## How much does bond stretching change the rotor's heat capacity and its area rule?

**Question**

For a rigid rotor with unlike nuclei, rotational temperature $\theta_r$ and $y=\theta_r/T$, I have

$$q=1+3e^{-2y}+5e^{-6y}+\dots,$$

so the molar heat capacity is $C\simeq12Ry^2e^{-2y}$ for $T\ll\theta_r$. On warming, $C$ overshoots $R$ and peaks at 1.10 $R$ near $T=$ 0.81 $\theta_r$. It then returns to $R$ in such a way that

$$\int_0^\infty (R-C)\,dT=\frac{R\theta_r}{3},$$

against $R\theta_v/2$ for a harmonic oscillator of vibrational temperature $\theta_v$.

All of this takes the bond length as fixed. Where does that enter, what is the first correction if the bond can stretch, and how large is it for HD between 10 and 100 K?

**Answer**

Stretching enters through one small number, $\delta=4(\theta_r/\theta_v)^2$. It raises the low-temperature heat capacity, moves the peak up and to a higher temperature, and adds to the area a negative term that grows as $T^2$.

### The rigid result

Take an ideal gas in equilibrium, with each molecule in a nondegenerate electronic state and in its lowest vibrational level. The nuclei are unlike, so every $J$ occurs with weight $2J+1$, and nuclear spin gives a constant factor that we drop. Measure energies from $J=0$ and write $x=J(J+1)$. Per mole,

$$U=-R\theta_r\frac{d\ln q}{dy},\qquad C=Ry^2\frac{d^2\ln q}{dy^2}.$$

The rigid levels are $E_J=k\theta_r x$. Define their partition function and moments by

$$q_0=\sum_J(2J+1)e^{-yx},\qquad m_n=\frac1{q_0}\sum_J(2J+1)\,x^ne^{-yx}.$$

With a prime for $d/dy$, these obey $m_n'=-(m_{n+1}-m_1m_n)$, and the rigid heat capacity $C_0$ is

$$c_0\equiv C_0/R=y^2(m_2-m_1^2).$$

For large $y$ the $J=1$ term dominates, $m_n\simeq3\cdot2^ne^{-2y}$, which gives your low-temperature law. Solving $c_0'=0$ gives your peak, at $y_p=$ 1.24.

Since $U(0)=0$, the area up to a temperature $T$ is

$$A(T)\equiv\int_0^T(R-C)\,d\tilde T=RT-U(T).$$

For small $y$ the Euler–Maclaurin formula gives $q_0=1/y+1/3+y/15+O(y^2)$. Hence $\ln q_0=-\ln y+y/3+y^2/90+O(y^3)$ and

$$A_0=R\theta_r\left(\frac1y-m_1\right)=R\theta_r\left[\frac13+\frac{y}{45}+O(y^2)\right],$$

which tends to $R\theta_r/3$. For the oscillator, $U=R\theta_v/(e^{\theta_v/T}-1)=RT-R\theta_v/2+O(1/T)$ gives $R\theta_v/2$ in the same way.

### Where rigidity enters

Rigidity was used once, in taking $E_J$ linear in $x$. For nuclei of reduced mass $\mu$ at separation $r$ in a potential $V(r)$, the radial Hamiltonian is

$$H=H_0+xW(r),\qquad H_0=-\frac{\hbar^2}{2\mu}\frac{d^2}{dr^2}+V(r),\qquad W=\frac{\hbar^2}{2\mu r^2}.$$

A rigid bond makes $W$ a constant. To drop that assumption, treat $xW$ as a perturbation on the ground state of $H_0$, whose eigenstates $|n\rangle$ have energies $\epsilon_n$. To second order,

$$E_J=xW_{00}-x^2\sum_{n\ne0}\frac{|W_{n0}|^2}{\epsilon_n-\epsilon_0}\equiv k\theta_r\,(x-\delta x^2).\tag{1}$$

I define $k\theta_r=W_{00}$. The averaging of $1/r^2$ over the zero-point motion is then contained in $\theta_r$ and leaves the form of the rigid results unchanged. The new term is centrifugal distortion, and $\delta>0$ because every denominator is positive.

To evaluate it, expand about the minimum $r_e$ of $V$, with $u=r-r_e$:

$$V\simeq V(r_e)+\tfrac12\mu\omega^2u^2,\qquad W\simeq W_e\left(1-\frac{2u}{r_e}\right),$$

where $W_e=W(r_e)$ and $\hbar\omega=k\theta_v$. The term linear in $u$ connects $|0\rangle$ to $|1\rangle$, with

$$\langle1|u|0\rangle=\sqrt{\frac{\hbar}{2\mu\omega}}=r_e\sqrt{\frac{W_e}{\hbar\omega}},$$

so this expansion requires $\theta_r\ll\theta_v$. It gives $|W_{10}|^2=4W_e^3/\hbar\omega$, and the sum in (1) becomes $4W_e^3/(\hbar\omega)^2$. To leading order in $\theta_r/\theta_v$ we have $W_e=k\theta_r$, and therefore

$$\delta=4\left(\frac{\theta_r}{\theta_v}\right)^2.\tag{2}$$

### The first correction

Equation (1) is the start of a series in $x$, so we expand the Boltzmann factor to the same order, as $e^{-yx}(1+\delta yx^2)$. This requires $\delta yx^2\ll1$ for the levels that carry the heat capacity. At low temperature these have $x=2$, and at high temperature $x\sim1/y$, so the conditions are $4\delta y\ll1$ and $\delta/y\ll1$. Summing over $J$,

$$\ln q=\ln q_0+\delta\,g(y),\qquad g=ym_2=\frac{yq_0''}{q_0}.$$

The rule for $m_n'$ then gives the changes in area and heat capacity at fixed $\theta_r$:

$$\Delta A=R\theta_r\,\delta\,g',\qquad g'=m_2-y(m_3-m_1m_2),\tag{3}$$

$$\Delta C=R\,\delta\,c_1,\qquad c_1=y^2g'',\tag{4}$$

$$c_1=y^2\left[y\,(m_4-2m_1m_3-m_2^2+2m_1^2m_2)-2(m_3-m_1m_2)\right].$$

**Low temperature.** Inserting $m_n\simeq3\cdot2^ne^{-2y}$ gives

$$C\simeq12Ry^2e^{-2y}\left[1+4\delta\,(y-1)\right].\tag{5}$$

This is the rigid law with the first gap lowered from $2k\theta_r$ to $2k\theta_r(1-2\delta)$, expanded to first order. The gap stands in an exponent, so the fractional correction grows on cooling.

**The peak.** Because $c_0'(y_p)=0$, the height changes by $R\,\delta\,c_1(y_p)$, with $c_1(y_p)=$ 2.36. Expanding $c_0'+\delta c_1'=0$ about $y_p$ gives $\Delta y_p=-\delta c_1'/c_0''$, so the peak temperature $T_p$ changes by

$$\frac{\Delta T_p}{T_p}=\delta\,\frac{c_1'(y_p)}{y_p\,c_0''(y_p)}.$$

The factor multiplying $\delta$ is 2.50. Both shifts are positive.

**The area.** The small-$y$ series for $q_0$ gives $g=2/y-2/3+4y/45+O(y^2)$, and so

$$\frac{A}{R\theta_r}=\frac13+\frac{y}{45}+O(y^2)-\delta\left[\frac{2}{y^2}-\frac{4}{45}+O(y)\right].$$

Keeping the leading term in $\delta$ and using (2),

$$\Delta C\simeq\frac{16R\,\theta_rT}{\theta_v^2},\qquad \frac{\Delta A}{R\theta_r/3}\simeq-24\left(\frac{T}{\theta_v}\right)^2.\tag{6}$$

The heat capacity thus acquires a term linear in $T$, and the upper limit of the integral cannot be sent to infinity at this order. The area rule becomes a statement about a plateau: with vibration frozen, $A(T)\simeq R\theta_r/3$ in the window $\theta_r\ll T\ll\theta_v/\sqrt{24}$.

### Size between 10 and 100 K

Represent HD by a model molecule with the assumed round values $\theta_r=$ 65 K and $\theta_v=$ 5200 K, and take $\delta$ from (2). The numbers below belong to this model.

We get $\delta=$ 6.25 × 10⁻⁴. The expansion parameters are $4\delta y=$ 0.016 at the cold end and $\delta/y=$ 9.6 × 10⁻⁴ at the warm end. The oscillator heat capacity left out by freezing the vibration is $Rz^2e^{-z}/(1-e^{-z})^2$ with $z=\theta_v/T$. At 100 K it is 7 × 10⁻²⁰ $R$, far below every correction in the table, which follows from (4).

| $T$ (K) | $y$ | $C_0/R$ | $\Delta C/R$ | $\Delta C/C_0$ (%) |
|---|---|---|---|---|
| 10 | 6.50 | 0.00115 | 1.6 × 10⁻⁵ | 1.4 |
| 20 | 3.25 | 0.189 | 0.0010 | 0.56 |
| 30 | 2.17 | 0.686 | 0.0018 | 0.26 |
| 50 | 1.30 | 1.10 | 0.0014 | 0.12 |
| 70 | 0.929 | 1.06 | 0.0026 | 0.24 |
| 100 | 0.650 | 1.02 | 0.0039 | 0.38 |

Among these entries the fractional correction is largest at 10 K, where (5) reproduces it as 1.4 %. The absolute correction is largest at 100 K, where it amounts to 20 % of the remaining overshoot $C_0-R$.

The plot below shows $\Delta C/R$ from (4) for $\theta_r=$ 65 K and $\theta_v=$ 5200 K, together with the term in $\delta$ of the low-temperature form (5) and the linear law (6). The correction follows (5) up to about 20 K, passes through a local maximum near 30 K and then dips. From about 70 K upward it lies close to the straight line (6).

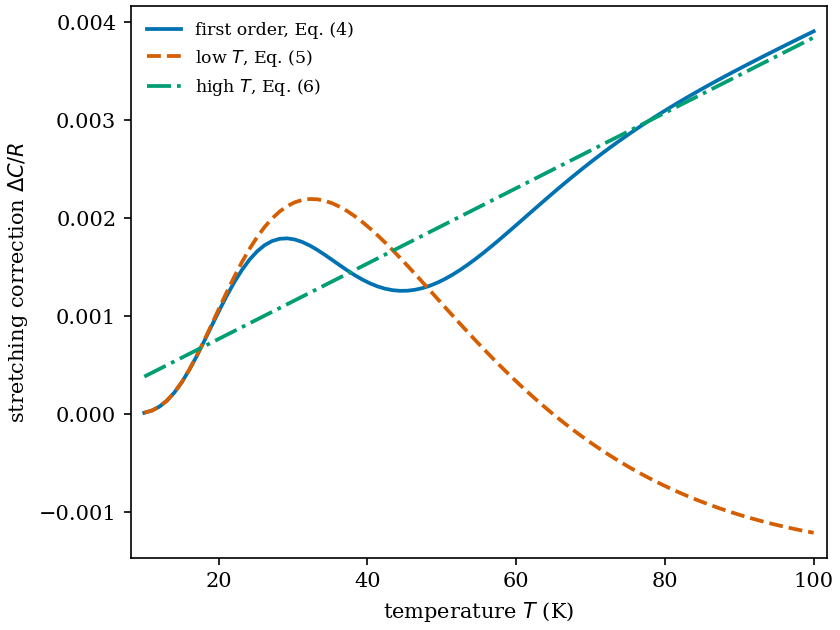

The rigid peak lies at 52.5 K. Stretching moves it up by 0.082 K and raises it by 0.0015 $R$, which is 1.5 % of its height above $R$.

The rigid area up to 100 K is $A_0/R=$ 23.0 K, against the limit $\theta_r/3=$ 21.7 K. The excess of 1.3 K is the part of the overshoot that lies above 100 K and has not yet been subtracted. By (3), stretching lowers $A/R$ by 0.19 K, or 0.86 % of $\theta_r/3$; the leading form (6) gives 0.89 %. In this model, stopping the integral at 100 K therefore changes the area 7.0 times as much as stretching does, and in the opposite direction.